Appendix: Limits and scaling of vibrationally assisted bond dissociation

Model and dimensionless groups

A bond has equally spaced levels n = 0…N, with Nħω < Ea, and normalised populations proportional to rⁿ. Here r = exp(−ħω/kTv) defines the vibrational temperature Tv. A carrier tail of temperature Te breaks the bond from level n at the rate A exp[−(Ea − nħω)/kTe], with the same A for every level.

Division by the ground-level rate A exp(−Ea/kTe) removes A and Ea. The relative rate R therefore depends on three pure numbers: x = ħω/kTe, y = ħω/kTv and N. With M = N + 1 and q = r exp(x) = exp(x − y), two geometric sums give

R = Σ rⁿ exp(nx) / Σ rⁿ = [(1 − r)/(1 − rᴹ)] [(1 − qᴹ)/(1 − q)].

Level n contributes in proportion to qⁿ.

Limits at fixed values of the other groups (N ≥ 1)

Cold vibrations, y → ∞: expansion in r gives R = 1 + r(exp(x) − 1) + O(r²).

Hot vibrations, y → 0: the populations become equal. Since d ln R/dy at y = 0 is N/2 − m,
R = {[exp(Mx) − 1]/[M(exp(x) − 1)]} [1 − y(m − N/2) + O(y²)],
where m = M exp(Mx)/(exp(Mx) − 1) − exp(x)/(exp(x) − 1) is the mean of n with weights exp(nx).

Hot carriers, x → 0: R = 1 + x n̄ + O(x²), with the mean level n̄ = r/(1 − r) − M rᴹ/(1 − rᴹ).

Cold carriers, x → ∞: the top term leads, so
R = [(1 − r)rᴺ/(1 − rᴹ)] exp(Nx) [1 + 1/q + O(1/q²)].

Few levels: R = 1 for N = 0, and R = (1 + q)/(1 + r) for N = 1.

Many levels, with Ea/ħω growing so that Nħω < Ea:
q < 1: R ≈ [(1 − r)/(1 − q)] (1 − qᴹ + rᴹ).
q = 1: R = M(1 − r)/(1 − rᴹ), which grows linearly in M to leading order.
q > 1: R ≈ [(1 − r)qᴹ/(q − 1)] (1 − q⁻ᴹ + rᴹ).

Crossovers

The largest contribution moves from n = 0 to n = N at q = 1, that is, at Tv = Te. There all M levels contribute equally. With u = ln q and r fixed,
R = [M(1 − r)/(1 − rᴹ)] [1 + Nu/2 + O(u²)].
R is thus continuous. The top-to-bottom ratio qᴺ passes from 1/e to e between u = −1/N and u = 1/N.

For N ≥ 2 the excited levels together match the ground level at a smaller q, where q + … + qᴺ = 1. Multiplication by 1 − q gives qᴹ = 2q − 1, whose positive root below 1 is q½ ≈ 1/2 + 2⁻⁽ᴺ⁺²⁾ for large N.

Numbers for a model deuterated interface

The assumed parameters are ħω = 0.18 eV, Ea = 2.5 eV, N = 10 and kTe = 0.1 eV, so x = 1.80. For three assumed vibrational temperatures, f₀ and f_N are the fractions of the total rate from the bottom and top levels:

kTv = 0.05 eV: R = 1.17, f₀ = 0.835, f_N = 1.27 × 10⁻⁸
kTv = 0.1 eV: R = 9.18, f₀ = 0.0909, f_N = 0.0909
kTv = 0.15 eV: R = 624, f₀ = 0.00112, f_N = 0.452

Excited levels supply half the rate at q½ = 0.50025, or kTv = 0.0722 eV. The bottom-to-top change is centred on kTv = 0.1 eV, and its limits u = −1/N and u = 1/N lie at 0.0947 eV and 0.106 eV.

The bottom level's fraction f₀ is compared with the fraction 1 − f₀ from all excited levels and with f_N from the top level alone, as kTv varies at fixed ħω = 0.18 eV, kTe = 0.1 eV and N = 10. The excited levels together overtake the bottom level at kTv = 0.0722 eV, whereas the top level alone does so only at 0.1 eV.

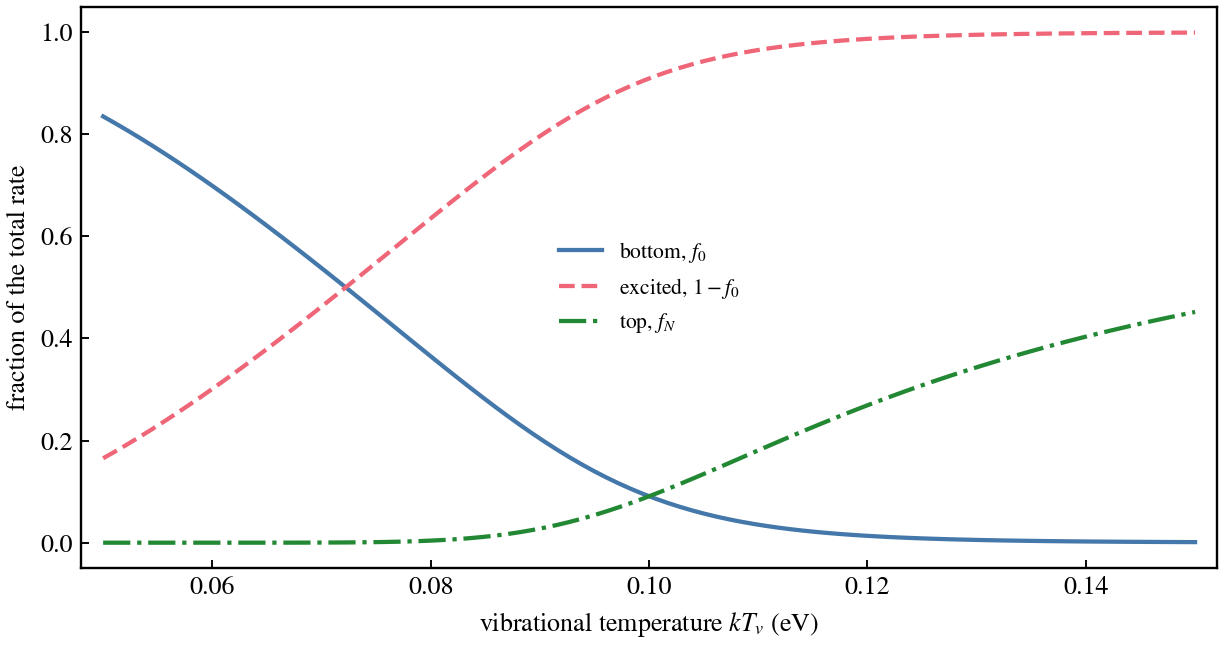

